For a long-channel junctionless wire, the conductance at vanishing drain bias and the transconductance under finite drain bias can be obtained from separate sweeps, one of the drain voltage $V_d$ and one of the gate voltage $V_g$. We compare them for a gate-all-around n-type wire with material values close to those of GaN, calculated in the depletion approximation with constant mobility.

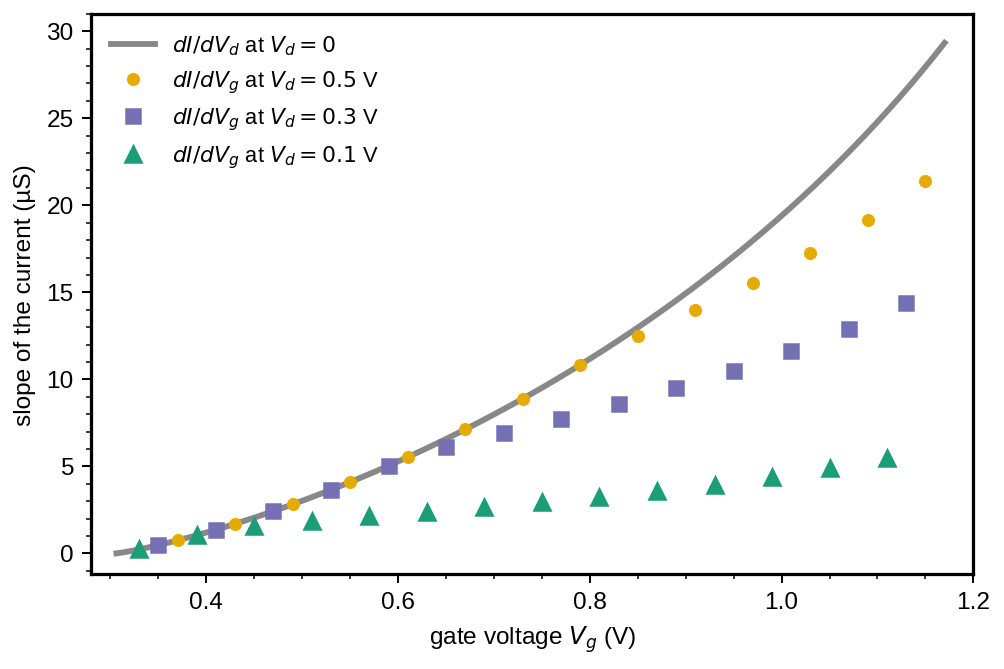

**Figure 1.** Calculated zero-bias drain conductance (line) and transconductance at three drain voltages (symbols) of a junctionless wire, from full depletion to near flat band. Radius 10 nm, gate length 50 nm, insulator thickness 2.1 nm, donor density $9.4\times10^{18}$ cm$^{-3}$, mobility 31 cm$^2$/(V s). The depletion edge is taken as abrupt; subthreshold current is therefore absent, and values close to threshold are unreliable.

Each set of symbols follows the line up to a gate voltage that rises with $V_d$, then falls below it. Both parts follow from one relation. The local channel conductance $G$ depends only on the difference between gate voltage and channel potential, so that $I=\int_0^{V_d}G(V_g-V)\,dV$ and

$$\frac{\partial I}{\partial V_g}=G(V_g)-G(V_g-V_d).$$

While the drain end is pinched off, the second term vanishes and the two slopes are equal. Beyond this range, the shortfall is the grey line itself, displaced by $V_d$. At $V_g=1.15$ V, the line stands near 28 µS and the last yellow circle near 21.5 µS; the difference of about 6.5 µS can be checked against the height of the line at 0.65 V. Because $G$ rises gently from threshold, the symbols separate from the line gradually, and the gate voltage of first visible separation, less $V_d$, gives an upper estimate of the threshold.

The relation holds for any function $G(V_g-V)$, so the overlap does not test the depletion profile. In a measured device, a mismatch under pinch-off could instead indicate series resistance or a field-dependent mobility, which this comparison alone would not separate.

Time and hardware: the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
